# Reading a spin polarisation from the high-density logarithm

**On the expansion.** Hartree atomic units are used: energies in hartree, lengths in bohr. A uniform electron gas on a neutralising background has the density $n=n_\uparrow+n_\downarrow$, the radius $r_s=(3/4\pi n)^{1/3}$ and the wave number $k_F=(3\pi^2n)^{1/3}=(9\pi/4)^{1/3}/r_s$. The majority spin is called up, so that $\zeta=(n_\uparrow-n_\downarrow)/n$ lies between 0 and 1. The two Fermi spheres have radii $pk_F$ and $mk_F$, where

$$p=(1+\zeta)^{1/3},\qquad m=(1-\zeta)^{1/3},\qquad p^3+m^3=2 .$$

For $r_s\to0$ at fixed $\zeta$, the correlation energy per electron is

$$\varepsilon_c=c_0(\zeta)\ln r_s-c_1(\zeta)+o(1). \tag{1}$$

The local spin density approximation assigns to a system the energy $E_c=\int n\,\varepsilon_c\,d^3r$, with $r_s$ and $\zeta$ taken at each point.

**On the model and the data.** The 4f region of Gd is modelled as a sphere of assumed radius $R_0$ = 1.2 bohr. It is filled uniformly with $N$ electrons and has an assumed spin excess $N_s=N_\uparrow-N_\downarrow$ = 7. Then $\zeta=N_s/N$, the density parameter is $r_0=R_0N^{-1/3}$, and $E_c/N=\varepsilon_c$. All values inferred below belong to this model.

The compression $n_\sigma(\mathbf r)\to\lambda^3n_\sigma(\lambda\mathbf r)$ preserves $N$ and $\zeta$ and gives $r_s=r_0/\lambda$. The table lists energies of the compressed region in the local spin density approximation. They are made for the exercise and rounded.

| $\lambda_i$ | $\varepsilon_i=E_c/N$ (hartree) |
|---|---|
| 100 | −0.1473 |
| 300 | −0.1717 |
| 1000 | −0.1991 |
| 3000 | −0.2235 |
| 10000 | −0.2509 |

Each energy is taken to carry an independent error of zero mean and standard deviation $\sigma$ = 0.0002 hartree, rounding included. The model keeps the first two terms of (1):

$$\varepsilon_i=C\,(\ln r_0-\ell_i)-c_1,\qquad \ell_i=\ln\lambda_i,\qquad C=c_0(\zeta). \tag{2}$$

The constant $c_1$ is treated as a free parameter. The problem is to find $\zeta$, $c_1$ and the minority count $N_\downarrow$, with their errors. This requires the function $c_0(\zeta)$ and a proof that it can be inverted.

**On the origin of $\ln r_s$.** The starting premise is the Gell-Mann–Brueckner result that, for $r_s\to0$, the logarithm is contained in the long-wavelength part of the ring sum

$$\varepsilon_{\rm ring}=\frac1n\int\!\frac{d^3q}{(2\pi)^3}\int_0^\infty\!\frac{d\omega}{2\pi}\,\big[\ln(1+\Pi)-\Pi\big],\qquad \Pi=-\frac{4\pi}{q^2}(\chi_\uparrow+\chi_\downarrow).$$

Here $\chi_\sigma(q,i\omega)$ is the Lindhard function of one spin at imaginary frequency. Put $q=xk_F$ and $\omega=qk_Fu$. For $q$ small against the Fermi radius, the response is an average over the Fermi surface. With $sk_F$ the velocity component along $\mathbf q$, it reads

$$-\chi_\uparrow=\frac{k_F}{2\pi^2}\int_0^p\frac{s^2\,ds}{s^2+u^2}=\frac{k_F}{2\pi^2}\Big[p-u\arctan\frac pu\Big],$$

and $\chi_\downarrow$ has $m$ in place of $p$. Hence $\Pi=gQ(u)/x^2$, with

$$g=\frac{2}{\pi k_F}\propto r_s,\qquad Q(u)=\int_0^p\frac{s^2\,ds}{s^2+u^2}+\int_0^m\frac{s^2\,ds}{s^2+u^2}.$$

The wave numbers below a fixed cut-off $x=X$ contribute $(3k_F^2/4\pi)\int_0^\infty G(gQ)\,du$, where integration by parts gives

$$G(\beta)=\int_0^X\! x^3\Big[\ln\Big(1+\frac\beta{x^2}\Big)-\frac\beta{x^2}\Big]dx=\frac14\Big[X^4\ln\Big(1+\frac\beta{X^2}\Big)-\beta X^2-\beta^2\ln\Big(1+\frac{X^2}\beta\Big)\Big].$$

For $\beta\ll X^2$ this is $\tfrac14\beta^2\ln\beta+O(\beta^2)$, and the cut-off is absent from the logarithmic term. Since $k_F^2g^2=4/\pi^2$ and $\ln g=\ln r_s+\text{const}$,

$$c_0(\zeta)=\frac{3}{4\pi^3}\int_0^\infty Q(u)^2\,du. \tag{3}$$

**On the order of the limits.** The small-$q$ response of the minority spin needs $X\ll m$. The expansion of $G$ needs $gQ\ll X^2$, and the largest value of $Q$ is $Q(0)=p+m$. A cut-off that meets both conditions exists when

$$\eta=\frac{g\,(p+m)}{m^2}\ll1. \tag{4}$$

The limit $r_s\to0$ is therefore taken first, and $\zeta\to1$ afterwards. At $\zeta=1$ itself the minority term is absent, and $p$ replaces $m$ in the denominator of (4).

**On the frequency integral.** Keep $Q$ as a sum of integrals and integrate over $u$ first. Partial fractions give

$$\int_0^\infty\frac{s^2t^2\,du}{(s^2+u^2)(t^2+u^2)}=\frac\pi2\,\frac{st}{s+t},$$

so that (3) becomes

$$c_0(\zeta)=\frac{3}{8\pi^2}\big[\Phi(p,p)+\Phi(m,m)+2\Phi(p,m)\big],\qquad \Phi(a,b)=\int_0^a\!ds\int_0^b\!dt\,\frac{st}{s+t}.$$

The derivative with respect to an upper limit is a single integral,

$$\partial_a\Phi=a\big[b-a\ln(1+b/a)\big], \tag{5}$$

and $\partial_b\Phi$ follows by exchanging $a$ and $b$. Because $\Phi$ is homogeneous of degree three, Euler's theorem, $3\Phi=a\,\partial_a\Phi+b\,\partial_b\Phi$, replaces the second integration:

$$3\Phi(a,b)=ab(a+b)-a^3\ln(1+b/a)-b^3\ln(1+a/b).$$

**On the factor one half.** The equal-spin terms are $\Phi(a,a)=\tfrac23(1-\ln2)\,a^3$. Their sum is independent of $\zeta$, because $p^3+m^3=2$. Define $A=(1-\ln2)/\pi^2$ = 0.031091. The result is then

$$\boxed{c_0(\zeta)=\frac A2+\frac{pm(p+m)-p^3\ln(1+m/p)-m^3\ln(1+p/m)}{4\pi^2}} \tag{6}$$

The first term comes from equal spins. The second, equal to $3\Phi(p,m)/4\pi^2$, comes from opposite spins and carries the whole dependence on $\zeta$. It equals $A/2$ at $\zeta=0$ and vanishes with the minority sphere at $\zeta=1$. Thus $c_0(0)=A$ and $c_0(1)=A/2$.

**On slope, curvature and uniqueness.** Use (5) with $dp/d\zeta=p^{-2}/3$ and $dm/d\zeta=-m^{-2}/3$. The two logarithms combine into $y=\ln(p/m)=\tfrac23\operatorname{artanh}\zeta$, and

$$c_0'(\zeta)=\frac{1}{4\pi^2}\Big[\frac mp-\frac pm+\ln\frac pm\Big]=-\frac{2\sinh y-y}{4\pi^2},\qquad c_0''(\zeta)=-\frac{2\cosh y-1}{6\pi^2(1-\zeta^2)}. \tag{7}$$

At $\zeta=0$ the slope vanishes and the curvature is $-1/(6\pi^2)$. For $0<\zeta<1$ we have $\sinh y>y>0$, so $c_0$ decreases strictly. Each value of $C$ between $A/2$ and $A$ therefore belongs to one polarisation in $[0,1]$, and a value outside that interval belongs to none.

**On the approach to full polarisation.** Substituting $t=m\tau$ gives

$$\frac{\Phi(p,m)}{m^2}=\int_0^p\!ds\int_0^1\!d\tau\,\frac{s\tau}{s+m\tau}.$$

The integrand is bounded by $\tau$ and tends to $\tau$ as $m\to0$. By dominated convergence the integral tends to $p/2$, with $p\to2^{1/3}$. Hence

$$c_0(\zeta)-\frac A2\sim D\,(1-\zeta)^{2/3},\qquad D=\frac{3}{2^{8/3}\pi^2}. \tag{8}$$

The excess over $A/2$ is proportional to the area of the minority Fermi surface. The slope diverges as $-\tfrac23D(1-\zeta)^{-1/3}$.

**On interpolating with $f(\zeta)$.** Define

$$f(\zeta)=\frac{p^4+m^4-2}{2^{4/3}-2},\qquad f'(\zeta)=\frac43\,\frac{p-m}{2^{4/3}-2},\qquad f''(0)=\frac{8}{9\,(2^{4/3}-2)}.$$

This function rises from 0 to 1. Two interpolations between the end values of (6) are

$$c_{\rm I}=A-\frac A2f,\qquad c_{\rm II}=A-f\Big[\kappa+\Big(\frac A2-\kappa\Big)\zeta^4\Big],\qquad \kappa=\frac{1}{6\pi^2f''(0)}.$$

Both decrease monotonically, the second because $0<\kappa<A/2$. At $\zeta=0$, form I has the curvature −0.0266, whereas form II reproduces the value −0.0169 of (7). At $\zeta=1$ their slopes are $-Af'(1)/2$ = −0.0502 and $-Af'(1)/2-4(A/2-\kappa)$ = −0.0729. Since $f'$ is bounded, every polynomial in $f$ and $\zeta$ has a finite slope there. No such form can reproduce (8).

**On the fit.** Equation (2) is a straight line in $\ell$ with slope $-C$. Let a bar denote the mean over the five points. Least squares gives

$$\hat C=\sum_iw_i\varepsilon_i,\qquad w_i=-\frac{\ell_i-\bar\ell}{S},\qquad S=\sum_i(\ell_i-\bar\ell)^2 .$$

The table yields $\bar\ell$ = 6.8867, $S$ = 13.258, $\bar\varepsilon$ = -0.19850 hartree and $\hat C$ = 0.022498 hartree. The squared residuals, divided by $\sigma^2$, sum to 3.0 for three degrees of freedom.

The value $\hat C$ lies between $A/2$ and $A$, and solving $c_0(\zeta)=\hat C$ with (6) gives $\zeta$ = 0.8754. The remaining parameters follow from

$$N=\frac{N_s}{\zeta},\qquad N_\downarrow=\frac{N-N_s}{2},\qquad r_0=R_0\Big(\frac{\zeta}{N_s}\Big)^{1/3},\qquad c_1=\hat C\,(\ln r_0-\bar\ell)-\bar\varepsilon. \tag{9}$$

The polarisation is independent of the assumed $R_0$ and $N_s$, which enter through (9).

With these parameters, $\eta$ = 0.014 at the least compressed point of the table, and it falls as $1/\lambda$ at the others. Without compression it would be 1.4. Condition (4) thus holds for the tabulated points and fails at $\lambda=1$.

**On the passage of errors.** The weights obey $\sum_iw_i=0$ and $\sum_iw_i^2=1/S$. For independent errors it follows that

$$\sigma_C=\frac{\sigma}{\sqrt S},\qquad \operatorname{Var}\bar\varepsilon=\frac{\sigma^2}{5},\qquad \operatorname{Cov}(\hat C,\bar\varepsilon)=\frac{\sigma^2}{5}\sum_iw_i=0 .$$

Here $\sigma_C$ = 0.000055 hartree. Expanding $c_0(\zeta+\delta\zeta)=C+\delta C$ and solving to second order gives

$$\delta\zeta=\frac{\delta C}{c_0'}-\frac{c_0''}{2c_0'}\Big(\frac{\delta C}{c_0'}\Big)^2 .$$

The first term sets the standard deviation,

$$\sigma_\zeta=\frac{\sigma_C}{|c_0'|}=\frac{4\pi^2\,\sigma}{\sqrt S\,(2\sinh y-y)}, \tag{10}$$

with $c_0'$ = −0.0294 at the solution. The second term has the mean $-c_0''\sigma_\zeta^2/(2c_0')$ = −8.0 × 10⁻⁶, a bias of less than a hundredth of $\sigma_\zeta$.

To first order, (9) gives $\sigma_N=N\sigma_\zeta/\zeta$, half of this for $N_\downarrow$, and $r_0\sigma_\zeta/(3\zeta)$ for $r_0$. The constant $c_1$ depends on $\hat C$ both directly and through $r_0$:

$$\delta c_1=L\,\delta C-\delta\bar\varepsilon,\qquad L=\ln r_0-\bar\ell+\frac{\hat C}{3\zeta c_0'},\qquad \sigma_{c_1}^2=L^2\sigma_C^2+\frac{\sigma^2}{5}.$$

With $L$ = −7.69, the slope error dominates, and $c_1$ is less well determined than a single energy in the table.

| Parameter | Inferred value | Standard deviation |
|---|---|---|
| $\zeta$ | 0.8754 | 0.0019 |
| $N$ | 7.996 | 0.017 |
| $N_\downarrow$ | 0.498 | 0.009 |
| $r_0$ (bohr) | 0.6001 | 0.0004 |
| $c_1$ (hartree) | 0.03207 | 0.00043 |

**On errors that are not random.** A remainder $\rho_i$ omitted from (2), such as the $o(1)$ term of (1), shifts $\hat C$ by $\sum_iw_i\rho_i$. A common offset therefore leaves $\zeta$ unchanged and is absorbed by $c_1$. If $|\rho_i|\le\rho$, the first-order shift of $\zeta$ is at most $\rho\sum_i|w_i|/|c_0'|$, which is 0.0036 for $\rho=\sigma$.

Replacing (6) by an interpolation changes the polarisation assigned to the same $\hat C$:

| Coefficient used | $\zeta$ | Shift in units of $\sigma_\zeta$ | $N_\downarrow$ |
|---|---|---|---|
| Equation (6) | 0.8754 | 0 | 0.498 |
| Form I | 0.7767 | -53 | 1.006 |
| Form II | 0.8479 | -15 | 0.628 |

Both forms lower $\zeta$ by more than ten standard deviations, and form I about doubles the minority count. All three describe the same fitted line with the same residuals, so the quality of the fit cannot reveal these shifts.

The curve $c_0(\zeta)$ of (6) stays above both interpolations at large polarisation and then drops to $A/2$ with a vertical tangent, although all three coefficients, plotted against $\zeta$, share their end values. The horizontal line at $\hat C$ = 0.022498 hartree therefore meets form I already at $\zeta$ = 0.7767 and form II at 0.8479, before it reaches (6) at 0.8754.

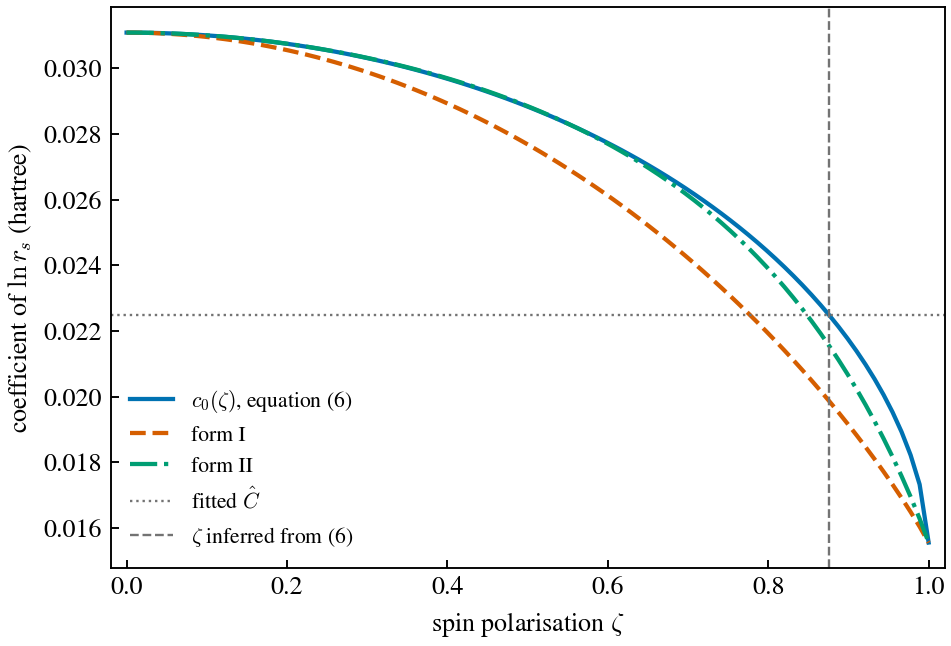

**On the two ends of the range.** Equation (10) requires a finite, nonzero slope $c_0'$, so at the ends the error is carried through the leading powers instead. Near $\zeta=0$, equation (7) gives $A-c_0\sim\zeta^2/(12\pi^2)$. A coefficient lying $\sigma_C$ below $A$ then corresponds to $\zeta\approx\sqrt{12\pi^2\sigma_C}$ = 0.081.

Near $\zeta=1$, equation (8) inverts to $1-\zeta\sim[(C-A/2)/D]^{3/2}$. For a coefficient lying $\sigma_C$ above $A/2$, this leading power gives $1-\zeta$ = 3.9 × 10⁻⁵, and the full equation (6) gives 4.4 × 10⁻⁵. Forms I and II give 0.0012 and 7.8 × 10⁻⁴, both more than ten times as much. As the error of the data is reduced, the polarisation interval that it leaves unresolved shrinks as $\sigma^{1/2}$ at $\zeta=0$, as $\sigma$ in the interior and as $\sigma^{3/2}$ at $\zeta=1$, provided the compression is high enough for (4) to hold. The tabulated $\lambda_i$ do not ensure this near $\zeta=1$: at the value of $1-\zeta$ just found from (6), $\eta$ = 2.2 at the least compressed point. The results for this end therefore require higher compression. Raising all $\lambda_i$ by a common factor leaves $S$ and $\sigma_C$ unchanged. Since $m^2\propto\sigma$ there by (8), this factor must grow as $1/\sigma$ to keep $\eta$ fixed.